# Hold capacitance and conversion gain from the noise of a column readout

## Problem

A pixel of a silicon image sensor is read through a column amplifier of selectable voltage gain $G$. The amplified reset level is stored on one hold capacitor and the amplified signal level on a second one. Both have the capacitance $C_S$. An output stage forms the difference $V$ of the two held voltages, with the sign chosen so that collected electrons give a positive $V$. The model rests on five premises.

1. The chain is linear and has no offset. A number $n$ of collected electrons shifts the column voltage by $A_{cg}n$, where $A_{cg}$ is the conversion gain in volts per electron. In the dark $n=0$. Under steady light $n$ follows a Poisson distribution with mean $\bar n$.
2. The pixel and the amplifier input together add to the difference of the two levels a noise voltage $v_p$, referred to the column. Its variance $P$ is the same at every gain.
3. The amplifier acts as an ideal voltage source. It drives each capacitor through a separate switch of resistance $R$ and temperature $T$, whose Johnson noise has the one-sided spectral density $4kTR$, with $k$ the Boltzmann constant. The noise on the capacitor is stationary before the switch opens. The switch opens instantaneously, and the capacitor then keeps its charge.
4. The output stage has unit gain and draws no charge. It adds a noise voltage $v_b$ whose variance $B$ does not depend on $G$.
5. All noise voltages are Gaussian with zero mean, independent of one another and of $n$. Different readouts are independent.

Five series of $N$ = 20000 readouts each are taken at $T$ = 300 K. The table lists their sample standard deviations $s$, formed with the divisor $N-1$. The readings are made for this exercise and are rounded to the last digit shown.

| Series | Condition | Gain $G$ | Standard deviation $s$ |
|---|---|---|---|
| 0 | inputs of the output stage shorted, capacitors disconnected | none | 60.2 µV |
| 1 | dark | 1 | 163.3 µV |
| 4 | dark | 4 | 351.2 µV |
| 8 | dark | 8 | 653.7 µV |
| L | steady light | 8 | 25.34 mV |

The sample mean of series L is $m$ = 799.6 mV. The operating gain is $G_h$ = 8, and the intermediate gain is $G_m$ = 4.

**(a)** Derive the output variance and the input-referred noise of the hold capacitors.

**(b)** Infer $C_S$, $A_{cg}$, the noise ahead of the gain and the hold-capacitor floor at $G_h$, without using series 4.

**(c)** Find the statistical errors of the data.

**(d)** Carry these errors through to the inferred parameters.

**(e)** Test the model with series 4, and decide whether that series could replace series 1.

**(f)** Find the effect of a wrong temperature, of a wrong gain and of omitting series 0.

**(g)** State what the column gain achieves.

## Solution

### (a) The forward model

A switch and its capacitor form a low-pass filter with the power transfer function $1/[1+(2\pi fRC_S)^2]$ at frequency $f$. The switch therefore leaves on the capacitor the voltage variance

$$
\int_0^\infty \frac{4kTR\,df}{1+(2\pi fRC_S)^2}
=\frac{4kTR}{2\pi RC_S}\cdot\frac{\pi}{2}
=\frac{kT}{C_S},
$$

from which $R$ has cancelled. Opening the switch freezes one sample of this noise. The two samples, $v_r$ for the reset level and $v_s$ for the signal level, come from different switches and are independent. Their variances add in the difference:

$$
K\equiv\operatorname{Var}(v_s-v_r)=\frac{2kT}{C_S}. \tag{1}
$$

These samples arise after the amplifier and are not multiplied by $G$. The output is

$$
V=G\,(A_{cg}n+v_p)+(v_s-v_r)+v_b .
$$

A Poisson count has a variance equal to its mean, so the mean $m$ and the variance $y$ of the output are

$$
m=GA_{cg}\bar n,\qquad y=G^2A_{cg}^2\bar n+G^2P+K+B. \tag{2}
$$

One electron produces the output $GA_{cg}$. Dividing the dark variance by $(GA_{cg})^2$ gives the squared read noise in electrons,

$$
n_{\rm tot}^2=n_p^2+n_C^2+n_b^2,\qquad
n_p=\frac{\sqrt P}{A_{cg}},\qquad
n_b=\frac{\sqrt B}{GA_{cg}},
$$

with the **hold-capacitor floor**

$$
n_C=\frac{\sqrt{2kT/C_S}}{G\,A_{cg}}. \tag{3}
$$

### (b) Inversion

From here on, $y_i=s_i^2$ is the measured variance of series $i$, and the parameter symbols also stand for their estimates.

By Eq. (2), the dark variance is a straight line in $G^2$ with slope $P$ and intercept $K+B$. Dark series at any number of gains thus cannot separate $K$ from $B$, and they do not determine $A_{cg}$. Series 0 supplies the first missing piece, $B=y_0$, and series L supplies the second.

Series 1 and 8 give $y_1=P+K+B$ and $y_8=G_h^2P+K+B$. With $D=G_h^2-1$ the solution is

$$
P=\frac{y_8-y_1}{D},\qquad
K=\frac{G_h^2y_1-y_8}{D}-y_0,\qquad
C_S=\frac{2kT}{K}. \tag{4}
$$

The readings yield $\sqrt P$ = 79.7 µV and $\sqrt K$ = 129.2 µV, and hence $C_S$ = 0.497 pF.

Write $g=G_hA_{cg}$ for the output per electron at the operating gain. Light raises the variance by $\Delta=y_L-y_8=g^2\bar n$ and the mean by $m=g\bar n$. The unknown light level cancels in the ratio:

$$
g=\frac{\Delta}{m},\qquad
A_{cg}=\frac{g}{G_h},\qquad
n_p=\frac{G_h\sqrt P}{g},\qquad
n_C=\frac{\sqrt K}{g}. \tag{5}
$$

This gives $g$ = 802.5 µV per electron and $A_{cg}$ = 100.3 µV per electron. The light level is $\bar n=m/g$ = 996 electrons. The noise ahead of the gain is $n_p$ = 0.795 electrons, and the floor at $G_h$ is $n_C$ = 0.161 electrons.

### (c) Errors of the data

Let $\delta x$ be the error of a quantity $x$ and $u(x)$ its standard error. Errors are propagated to first order, with coefficients evaluated at the measured values.

For $N$ independent samples from a distribution with cumulants $\kappa_r$, the sample mean and the sample variance obey the sampling formulas

$$
\operatorname{Var}(m)=\frac{\kappa_2}{N},\qquad
\operatorname{Var}(y)=\frac{2\kappa_2^2}{N-1}+\frac{\kappa_4}{N},\qquad
\operatorname{Cov}(m,y)=\frac{\kappa_3}{N}. \tag{6}
$$

The four series without light are Gaussian, so $\kappa_3=\kappa_4=0$ and

$$
u(y_i)=\varepsilon\,y_i,\qquad \varepsilon=\sqrt{\frac{2}{N-1}} .
$$

Here $\varepsilon$ = 1.00 %. The corresponding relative error of $s_i$ is $\varepsilon/2$.

In series L the mean and the variance are correlated. Cumulants of independent terms add, and every cumulant of a Poisson count equals $\bar n$. Hence $\kappa_2=g^2\bar n+y_8$, $\kappa_3=g^3\bar n$ and $\kappa_4=g^4\bar n$. The errors of this series enter $g$ through the combination

$$
\eta=\frac{\delta y_L}{\Delta}-\frac{\delta m}{m}.
$$

Inserting Eq. (6), with $\Delta=g^2\bar n$ and $m=g\bar n$, gives

$$
\operatorname{Var}(\eta)=
\left[\frac{\varepsilon^2y_L^2}{\Delta^2}+\frac{1}{N\bar n}\right]
+\left[\frac{1}{N\bar n}+\frac{y_8}{Nm^2}\right]
-\frac{2}{N\bar n}.
$$

The first bracket comes from the variance, the second from the mean, and the last term from their covariance. The terms in $1/(N\bar n)$ cancel:

$$
u^2(\eta)=\frac{\varepsilon^2y_L^2}{\Delta^2}+\frac{y_8}{Nm^2}. \tag{7}
$$

The data give $u(\eta)$ = 1.00 %.

Rounding to a step $q$, treated as a uniformly distributed error, adds the variance $q^2/12$ to a reading. For each of the six readings this is less than a twentieth of its statistical variance, and it is left out below.

### (d) Errors of the parameters

The errors $\delta y_0$, $\delta y_1$, $\delta y_8$ and $\eta$ belong to different series and are independent. Differentiating Eqs. (4) and (5) gives

$$
\delta P=\frac{\delta y_8-\delta y_1}{D},\qquad
\delta K=\frac{G_h^2\,\delta y_1-\delta y_8}{D}-\delta y_0,\qquad
\frac{\delta g}{g}=\eta-\frac{\delta y_8}{\Delta}.
$$

At fixed $T$ and $G_h$ the parameters change by

$$
\frac{\delta C_S}{C_S}=-\frac{\delta K}{K},\qquad
\frac{\delta A_{cg}}{A_{cg}}=\frac{\delta g}{g},\qquad
\frac{\delta n_p}{n_p}=\frac{1}{2}\frac{\delta P}{P}-\frac{\delta g}{g},\qquad
\frac{\delta n_C}{n_C}=\frac{1}{2}\frac{\delta K}{K}-\frac{\delta g}{g}.
$$

Series 8 enters $P$, $K$ and $g$, so its contributions must be collected before squaring. For each parameter $X$, write

$$
\frac{\delta X}{X}=a_0\,\delta y_0+a_1\,\delta y_1+a_8\,\delta y_8+a_\eta\,\eta .
$$

| $X$ | $a_0$ | $a_1$ | $a_8$ | $a_\eta$ |
|---|---|---|---|---|
| $C_S$ | $1/K$ | $-G_h^2/(DK)$ | $1/(DK)$ | $0$ |
| $A_{cg}$ | $0$ | $0$ | $-1/\Delta$ | $1$ |
| $n_p$ | $0$ | $-1/(2DP)$ | $1/\Delta+1/(2DP)$ | $-1$ |
| $n_C$ | $-K^{-1}/2$ | $G_h^2/(2DK)$ | $1/\Delta-1/(2DK)$ | $-1$ |

Independent contributions add in quadrature:

$$
\frac{u^2(X)}{X^2}=\varepsilon^2\left(a_0^2y_0^2+a_1^2y_1^2+a_8^2y_8^2\right)+a_\eta^2\,u^2(\eta). \tag{8}
$$

| Parameter | Estimate and standard error | Relative error |
|---|---|---|
| $C_S$ | (0.497 ± 0.008) pF | 1.7 % |
| $A_{cg}$ | (100.3 ± 1.0) µV per electron | 1.0 % |
| $n_p$ | (0.795 ± 0.009) electrons | 1.1 % |
| $n_C$ at $G_h$ | (0.161 ± 0.002) electrons | 1.3 % |

The relative error of $C_S$ is 1.69 times that of a measured variance. The magnification arises because $K=y_1-P-B$ is a remainder: it carries the error of $y_1$ but amounts to just 63 % of $y_1$.

For the floor, series 0, 1, 8 and L contribute relative errors of 0.11 %, 0.81 %, 0.20 % and 1.00 %. The largest share comes from the calibration in electrons, and the next from the dark series at unit gain.

### (e) Test of the model and choice of gains

The straight line through series 1 and 8 predicts the variance $w_1y_1+w_8y_8$ at $G_m$, with

$$
w_1=\frac{G_h^2-G_m^2}{D},\qquad w_8=\frac{G_m^2-1}{D}.
$$

The predicted standard deviation is 349.4 µV, against the reading of 351.2 µV. Series 4 was not used in the inversion, so the residual $r=y_4-w_1y_1-w_8y_8$ has the variance

$$
u^2(r)=\varepsilon^2\left(y_4^2+w_1^2y_1^2+w_8^2y_8^2\right).
$$

The result is $r/u(r)$ = 0.79. The residual is less than one standard error, so the data are consistent with a dark variance linear in $G^2$.

For a general pair of gains $G_a<G_b$ with dark variances $y_a$ and $y_b$, eliminating $P$ gives

$$
K=\frac{G_b^2y_a-G_a^2y_b}{G_b^2-G_a^2}-y_0,\qquad
u^2(K)=\varepsilon^2\left[\frac{G_b^4y_a^2+G_a^4y_b^2}{(G_b^2-G_a^2)^2}+y_0^2\right]. \tag{9}
$$

| Series used | $K$ in µV² | $u(K)$ in µV² |
|---|---|---|
| 0, 1 and 8 | 1.67 × 10⁴ | 280 |
| 0, 4 and 8 | 1.84 × 10⁴ | 2200 |

Replacing series 1 by series 4 multiplies the standard error by 7.7. Since $\varepsilon^2\propto1/(N-1)$, recovering the former precision would take about 60 times as many readouts.

The cause follows from Eq. (9). The coefficient of $y_a$ exceeds one, and $y_a>G_a^2P$, so

$$
\frac{u(K)}{K}>\varepsilon\,\frac{G_a^2P}{K}
=\varepsilon\left(\frac{n_p}{n_C(G_a)}\right)^2 .
$$

A gain that pushes the floor far below $n_p$ therefore also makes the floor hard to measure. For a relative error near $\varepsilon$, the lower gain of the pair must be one at which the floor is at least comparable to $n_p$.

### (f) Calibration errors

Keep the data fixed and change the values of $T$ and $G_h$ used in the inversion, with the low gain held at one. Equation (4) gives

$$
\frac{\partial K}{\partial\ln G_h}=-\frac{\partial P}{\partial\ln G_h}=\frac{2G_h^2P}{D}.
$$

The measured ratio $g=\Delta/m$ does not change. With $\lambda=G_h^2P/(DK)$ = 0.387, it follows that

$$
\frac{\delta C_S}{C_S}=\frac{\delta T}{T}-2\lambda\,\frac{\delta G_h}{G_h},\qquad
\frac{\delta A_{cg}}{A_{cg}}=-\frac{\delta G_h}{G_h},\qquad
\frac{\delta n_C}{n_C}=\lambda\,\frac{\delta G_h}{G_h}. \tag{10}
$$

A temperature error of 5.1 K, or a gain error of 2.2 %, shifts $C_S$ by one statistical standard error. The inferred floor does not depend on the temperature value, because $\sqrt K/g$ is formed without it.

If series 0 is omitted and the whole intercept is ascribed to the capacitors, the apparent capacitance is

$$
C_S'=\frac{2kT}{K+B}=C_S\,\frac{K}{K+B}.
$$

This is 0.408 pF, too low by 18 %, or by 10.6 standard errors. More readouts do not reduce this bias. The test in (e) cannot reveal it, because the residual does not contain $y_0$.

### (g) What the gain achieves

By Eq. (3) the floor falls as $1/G$, while $n_p$ stays constant. At unit gain the floor is 1.29 electrons and exceeds $n_p$. The two are equal at $G=\sqrt{K/P}$ = 1.62.

At $G_h$ the floor has fallen to 0.161 electrons, within a total read noise of $s_8/g$ = 0.815 electrons. The capacitors then supply the fraction $K/y_8$ = 3.9 % of the dark variance. Because the floor depends on gain and capacitance through the product $G^2C_S$, the same floor at unit gain would require two capacitors of $G_h^2C_S$ = 32 pF each.

How far can the column gain lower the read noise? The plot shows $n_{\rm tot}$ and its three parts against $G$, with $C_S$, $A_{cg}$, $P$ and $B$ held at their inferred values, together with the readings $s/(GA_{cg})$ of the dark series 1, 4 and 8. The floor $n_C$ and the output-stage noise $n_b$ fall as $1/G$, the floor crosses $n_p$ at $G$ = 1.62, and the total levels off toward $n_p$, which it exceeds by only 2.5 % at $G_h$.

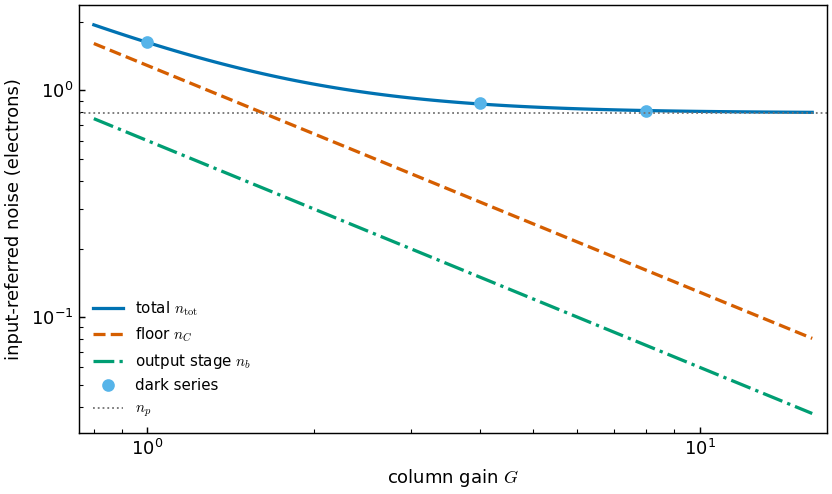

The readings were made up to scatter about a model with the assumed values $C_S$ = 0.5 pF, $A_{cg}$ = 100 µV per electron, $n_p$ = 0.8 electrons and $\sqrt B$ = 60 µV. For this model Eq. (3) gives a floor of 0.161 electrons at $G_h$. The inversion recovers each of the four values, and the floor, within one standard error.